## Why does the spin-orbit formula give the Darwin shift at $l=0$, and does this work for any central potential?

For a hydrogen-like ion, in atomic units, the spin-orbit shift of a level with $j=l+\tfrac12$ is

$$\Delta_{\rm SO}=\frac{Z^4\alpha^2}{4n^3\,(l+\frac12)(l+1)} .$$

An $s$ state has no orbital angular momentum, so I expect no spin-orbit shift. Yet letting $l\to0$ in this formula gives $Z^4\alpha^2/2n^3$, which is the Darwin shift of the $ns$ level. Why do two different operators give the same number, and how is this connected with the $ns_{1/2}$–$np_{1/2}$ degeneracy? Could I drop the Darwin term in another potential, say a three-dimensional harmonic well, and take the limit of the spin-orbit shift instead?

---

## Answer

The limit $l\to0$ of the spin-orbit shift reproduces the part of the Darwin shift that comes from a $1/r$ singularity at the origin. In the Coulomb field that part is the whole Darwin shift. In a harmonic well it is zero, while the Darwin shift is positive, so the replacement fails there.

### 1. Premises and conventions

I use atomic units, $\hbar=m=e^2/4\pi\varepsilon_0=1$, so that $c=1/\alpha$. One electron obeys the Dirac equation in a static electrostatic field, with potential energy

$$V(r)=-\frac Zr+U(r),\qquad Z\ge0 .$$

Here $U$ is smooth for $r\ge0$, and it and its derivatives grow at most like a power of $r$. The Coulomb field is the case $U=0$, and a potential regular at the origin is the case $Z=0$. A prime means $d/dr$, and I abbreviate

$$g(r)=r^2V'(r)=Z+r^2U'(r),\qquad g(0)=Z,\qquad g'=r^2\nabla^2U .$$

The energy $E$ excludes the rest energy. By "shift" I mean the term of order $\alpha^2$ in the formal expansion $E=E_0+\delta E+\dots$ at fixed $V$.

The unperturbed states are normalised Schrödinger bound states that decay at least exponentially. They are written $\psi=R(r)\,\Omega_{ljm}$, where $\Omega_{ljm}$ is a normalised spinor spherical harmonic and $\int_0^\infty R^2r^2dr=1$. Squaring $\mathbf J=\mathbf L+\boldsymbol\sigma/2$ shows that $\boldsymbol\sigma\cdot\mathbf L$ has the eigenvalue

$$\lambda=j(j+1)-l(l+1)-\tfrac34=\begin{cases}l,& j=l+\frac12,\\ -(l+1),& j=l-\frac12\quad(l\ge1).\end{cases}$$

### 2. Eliminating the small component

For the large and small two-component spinors $\varphi$ and $\chi$, the Dirac equation reads

$$c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=(E-V)\varphi,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi=(2c^2+E-V)\chi .\tag{1}$$

Solving the second equation for $\chi$ and inserting the result in the first gives

$$\Big[\tfrac12\,\boldsymbol\sigma\cdot\mathbf p\;K\;\boldsymbol\sigma\cdot\mathbf p+V\Big]\varphi=E\varphi,\qquad K=\Big[1+\tfrac{\alpha^2}{2}(E-V)\Big]^{-1}.$$

Now expand $K=1-\tfrac{\alpha^2}{2}(E_0-V)+\dots$ and $\varphi=\psi+\alpha^2\varphi_1+\dots$. Since $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, the zeroth order is the Schrödinger equation $H_0\psi=E_0\psi$ with $H_0=p^2/2+V$.

Project the next order on $\psi$. The unknown $\varphi_1$ drops out, because $H_0-E_0$ is Hermitian and annihilates $\psi$. What remains is

$$\delta E=-\frac{\alpha^2}{4}\,\big\langle\boldsymbol\sigma\cdot\mathbf p\,(E_0-V)\,\boldsymbol\sigma\cdot\mathbf p\big\rangle .\tag{2}$$

This operator conserves $j$, $m$ and parity, and hence $l$. It therefore does not mix the degenerate states $R\,\Omega_{ljm}$ of one level.

To split it up, use the commutator $[\mathbf p,E_0-V]=i\nabla V$ and the Pauli identity $(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$. With $\nabla V=V'\,\mathbf r/r$ they give

$$\boldsymbol\sigma\cdot\mathbf p\,(E_0-V)\,\boldsymbol\sigma\cdot\mathbf p=(E_0-V)p^2+V'\frac{\partial}{\partial r}-\frac{V'}{r}\,\boldsymbol\sigma\cdot\mathbf L .$$

The three terms yield $\delta E=\Delta_{\rm mv}+\Delta_{\rm D}+\Delta_{\rm SO}$.

**Mass-velocity shift.** In the first term, $p^2\psi=2(E_0-V)\psi$, so

$$\Delta_{\rm mv}=-\frac{\alpha^2}{2}\big\langle(E_0-V)^2\big\rangle .\tag{3}$$

**Darwin shift.** The second term contributes $-\frac{\alpha^2}{4}\int_0^\infty gRR'\,dr$. Write $RR'=\frac12(R^2)'$ and integrate by parts, keeping the boundary term at the origin:

$$\Delta_{\rm D}=\frac{\alpha^2}{8}\Big[Z\,R(0)^2+\langle\nabla^2U\rangle\Big]=\frac{\alpha^2}{8}\langle\nabla^2V\rangle .\tag{4}$$

The last form follows from $\nabla^2V=4\pi Z\,\delta^3(\mathbf r)+\nabla^2U$ and $|\psi(0)|^2=R(0)^2/4\pi$. I call the term $\frac{\alpha^2}{8}ZR(0)^2$ the *contact part*. It vanishes for $l>0$, because $R\propto r^l$ near the origin.

**Spin-orbit shift.** The third term gives

$$\Delta_{\rm SO}=\frac{\alpha^2}{4}\,\lambda\Big\langle\frac{V'}{r}\Big\rangle=\frac{\alpha^2}{4}\,\lambda\int_0^\infty\frac{gR^2}{r}\,dr\qquad(l>0).\tag{5}$$

For an $s$ state, $\boldsymbol\sigma\cdot\mathbf L\,\psi=0$ at every $r>0$, so its spin-orbit shift is zero, as you expected. The value at $l=0$ and the limit $l\to0$ have to be calculated separately.

### 3. The limit for a general potential

The function $u=rR$ obeys the radial equation

$$u''=Wu,\qquad W=\frac{l(l+1)}{r^2}+2(V-E_0).\tag{6}$$

This equation makes sense for any real $l\ge0$, which gives the limit its meaning. Follow the normalised solution $R=r^lf_l(r)$ with a fixed number $k$ of radial nodes, and use it in (5) with $\lambda=l$.

I assume that $f_l$ and $f_l'$ depend continuously on $l$ and, for small $l$, share a bound that decays exponentially in $r$. The explicit Coulomb and oscillator functions below have these properties.

For $l>0$, the identity $l\,r^{2l-1}=\frac12(r^{2l})'$ allows an integration by parts whose boundary terms vanish:

$$\Delta_{\rm SO}(l)=\frac{\alpha^2}{4}\,l\int_0^\infty g f_l^2\,r^{2l-1}dr=-\frac{\alpha^2}{8}\int_0^\infty r^{2l}\,(gf_l^2)'\,dr .$$

By dominated convergence the limit can be taken under the last integral. There $r^{2l}\to1$, and the integrand becomes a total derivative. With $R_0=f_0$ the radial function of the $s$ state,

$$\lim_{l\to0}\Delta_{\rm SO}(l)=\frac{\alpha^2}{8}\,g(0)f_0(0)^2=\frac{\alpha^2}{8}\,Z\,R_0(0)^2 .\tag{7}$$

This is the contact part of (4). For $Z>0$ the integral in (5) diverges like $ZR_0(0)^2/2l$, and this pole cancels the factor $\lambda=l$. For $Z=0$ there is no pole, and the factor $l$ takes the shift to zero.

Subtracting (7) from (4) gives the general relation

$$\boxed{\;\Delta_{\rm D}(l=0)-\lim_{l\to0}\Delta_{\rm SO}(l)=\frac{\alpha^2}{8}\,\langle\nabla^2U\rangle_{l=0}\;}\tag{8}$$

It has three consequences.

- If $\nabla^2U$ vanishes identically, the limit equals the Darwin shift for every $s$ state. In that case $r^2U'$ is constant, and the constant is zero because $U$ is smooth at the origin. So $V$ is the Coulomb potential, up to an additive constant.
- If $\nabla^2U$ has one sign and is not identically zero, the two quantities differ for every $s$ state, since $R_0^2$ is positive apart from isolated nodes.
- For every potential admitted here, the *sum* $\Delta_{\rm SO}+\Delta_{\rm D}$ is continuous at $l=0$. The contact part is missing from $\Delta_{\rm D}$ for $l>0$, and the limit of $\Delta_{\rm SO}$ supplies it.

### 4. The Coulomb field

For $U=0$ and real $l\ge0$, the bound solutions of (6) are given by Laguerre polynomials:

$$R\propto r^le^{-Zr/n}L_k^{2l+1}(2Zr/n),\qquad E_0=-\frac{Z^2}{2n^2},\qquad n=k+l+1 .$$

As $l\to0$ at fixed $k$, $n$ tends to the principal quantum number of the $s$ state. The Hellmann–Feynman theorem, applied to the parameters $Z$ and $l$ of the radial Hamiltonian, gives $\partial E_0/\partial Z=-\langle r^{-1}\rangle$ and $\partial E_0/\partial l=(l+\frac12)\langle r^{-2}\rangle$. Hence

$$\langle r^{-1}\rangle=\frac{Z}{n^2},\qquad\langle r^{-2}\rangle=\frac{Z^2}{n^3(l+\frac12)} .\tag{9}$$

To find $\langle r^{-3}\rangle$ and $R_0(0)^2$, multiply (6) by $u'$ and integrate over $r$. The left side gives $-\frac12u'(0)^2$. The right side gives $-\frac12\langle W'\rangle$ after an integration by parts, since $Wu^2$ vanishes at both ends. Now $u'(0)=0$ for $l>0$ and $u'(0)=R_0(0)$ for $l=0$, so

$$\langle V'\rangle=\begin{cases}l(l+1)\langle r^{-3}\rangle,& l>0,\\ \frac12R_0(0)^2,& l=0.\end{cases}$$

With $V'=Z/r^2$ and (9), this yields

$$\langle r^{-3}\rangle=\frac{Z^3}{n^3\,l(l+\frac12)(l+1)},\qquad R_0(0)^2=\frac{4Z^3}{n^3}.$$

Insert these in (5) and (4). For $l>0$ the Darwin shift is zero and

$$\Delta_{\rm SO}=\frac{Z^4\alpha^2}{4n^3(l+\frac12)}\times\begin{cases}\dfrac1{l+1},& j=l+\frac12,\\ -\dfrac1l,& j=l-\frac12.\end{cases}$$

For $l=0$ the spin-orbit shift is zero and

$$\Delta_{\rm D}=\frac{Z^4\alpha^2}{2n^3}=\lim_{l\to0}\frac{Z^4\alpha^2}{4n^3(l+\frac12)(l+1)},$$

in agreement with (8).

**The degeneracy.** Expanding the square in (3) and using (9) gives

$$\Delta_{\rm mv}=-\frac{\alpha^2}{2}\Big[E_0^2+2E_0Z\langle r^{-1}\rangle+Z^2\langle r^{-2}\rangle\Big]=-\frac{Z^4\alpha^2}{2n^3}\Big[\frac1{l+\frac12}-\frac3{4n}\Big].$$

When the other two shifts are added, the term $1/(l+\frac12)$ in the last bracket is replaced as follows:

- For $j=l+\frac12$ with $l>0$, it becomes $\frac1{l+1/2}\big[1-\frac1{2(l+1)}\big]=\frac1{l+1}$.
- For $j=l-\frac12$, it becomes $\frac1{l+1/2}\big[1+\frac1{2l}\big]=\frac1l$.
- For $l=0$, the Darwin shift turns it into $2-1=1$.

In each case the result is $1/(j+\frac12)$, so

$$\delta E=-\frac{Z^4\alpha^2}{2n^3}\Big[\frac1{j+\frac12}-\frac3{4n}\Big].\tag{10}$$

Neither $E_0$ nor $\delta E$ depends on $l$ at given $n$ and $j$. Thus $ns_{1/2}$ and $np_{1/2}$ ($n\ge2$) are degenerate through order $\alpha^2$. The $s$ level obeys (10) because its Darwin shift equals the limit of the spin-orbit shift. Without the Darwin term it would lie $Z^4\alpha^2/2n^3$ below $np_{1/2}$.

### 5. The harmonic well

Take $Z=0$ and $V=\frac12\omega^2r^2$. Both $V'/r=\omega^2$ and $\nabla^2V=3\omega^2$ are constants, so (5) and (4) need no wave function:

$$\Delta_{\rm SO}=\frac{\alpha^2\omega^2}{4}\,\lambda,\qquad\Delta_{\rm D}=\frac{3\alpha^2\omega^2}{8}.\tag{11}$$

For $j=l+\frac12$ the spin-orbit shift is $\alpha^2\omega^2l/4$, which tends to zero. The Darwin shift is positive and the same for every state, whatever its $l$. This is the counterexample: the right side of (8) is the entire Darwin shift.

The limit $l\to0$ in the two potentials is compared in the plot, which shows the spin-orbit shift for $j=l+\frac12$ at a fixed number $k$ of radial nodes, divided by the Darwin shift of the $s$ state with the same $k$. In the Coulomb field, where $n=k+l+1$ varies along each curve, the ratio tends to 1 for any $Z$. In the harmonic well it is $2l/3$ for any $\omega$ and $k$, so the limit recovers none of the Darwin shift.

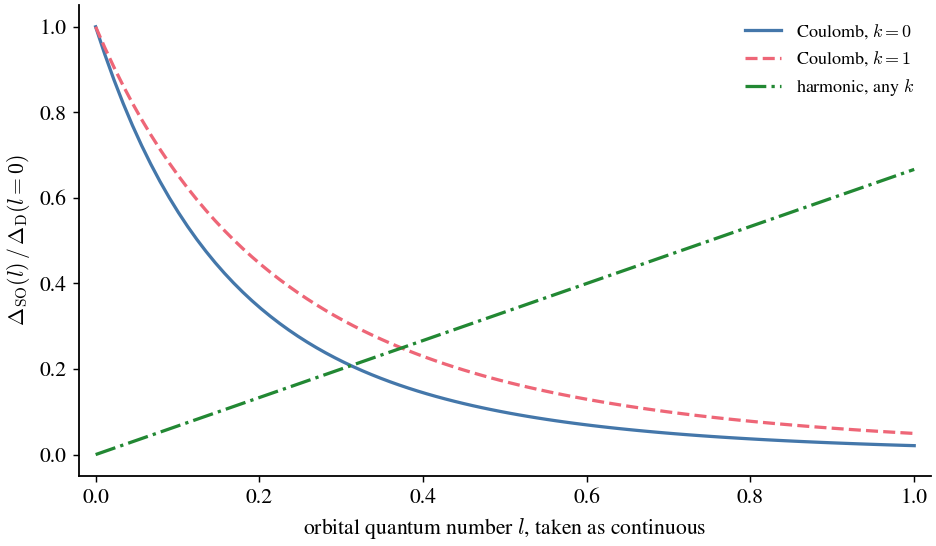

The total shift also requires $\Delta_{\rm mv}$. With $x=\omega r^2$, the solutions of (6) are

$$R\propto r^le^{-x/2}L_k^{l+1/2}(x),\qquad E_0=\omega\nu,\qquad\nu=2k+l+\tfrac32 .$$

For normalised states of fixed $l$, the three-term recurrence of the Laguerre polynomials reads

$$x|k\rangle=\nu|k\rangle-\sqrt{(k+1)(k+l+\tfrac32)}\,|k+1\rangle-\sqrt{k(k+l+\tfrac12)}\,|k-1\rangle .$$

The diagonal coefficient gives $\langle x\rangle=\nu$, and the sum of the squared coefficients gives

$$\langle x^2\rangle=\tfrac12\big[3\nu^2+\tfrac34-l(l+1)\big].$$

Since $E_0-V=\omega(\nu-x/2)$, we have $\langle(E_0-V)^2\rangle=\omega^2\langle x^2\rangle/4$, and (3) becomes

$$\Delta_{\rm mv}=-\frac{\alpha^2\omega^2}{16}\big[3\nu^2+\tfrac34-l(l+1)\big].\tag{12}$$

Adding (11) and (12), and using $l(l+1)=\lambda(\lambda+1)$ for both values of $j$, gives

$$\delta E=\frac{\alpha^2\omega^2}{16}\Big[\tfrac{21}{4}-3\nu^2+\lambda(\lambda+5)\Big].\tag{13}$$

For the lowest $s$ state, $\nu=\frac32$ and $\lambda=0$, so $\delta E=-\frac3{32}\alpha^2\omega^2$. It consists of $-\frac{15}{32}\alpha^2\omega^2$ from the mass-velocity term and $+\frac{12}{32}\alpha^2\omega^2$ from the Darwin term.

### 6. Numerical illustration

Consider an electron in a model well with an assumed level spacing $\hbar\omega$ of 100 eV. In ordinary units the expansion parameter $\alpha^2\omega$ is $\hbar\omega/mc^2$, equal to 1.96 × 10⁻⁴. The energy scale $\alpha^2\omega^2$ is $(\hbar\omega)^2/mc^2$, equal to 19.57 meV. Equations (11)–(13) give these shifts, in meV, for the nodeless $s$ and $p$ states:

| State | $\lambda$ | $\Delta_{\rm mv}$ | $\Delta_{\rm D}$ | $\Delta_{\rm SO}$ | $\delta E$ |
|---|---|---|---|---|---|
| $s_{1/2}$ | 0 | -9.173 | 7.339 | 0 | -1.835 |
| $p_{1/2}$ | -2 | -21.404 | 7.339 | -9.785 | -23.850 |
| $p_{3/2}$ | 1 | -21.404 | 7.339 | 4.892 | -9.173 |

The $s_{1/2}$ entry can be checked without expanding in $\alpha$. Represent (1) as a matrix, using the 12 lowest oscillator $s_{1/2}$ functions for $\varphi$ and the 12 lowest $p_{1/2}$ functions for $\chi$. Its lowest positive eigenvalue, minus $\frac32\hbar\omega$, is −1.8345 meV, compared with −1.8346 meV from (13).

Replacing the Darwin shift by the limit of the spin-orbit shift would instead give -9.173 meV, five times the shift (13). The missing 7.339 meV is the term $\frac{\alpha^2}{8}\langle\nabla^2U\rangle$ of (8).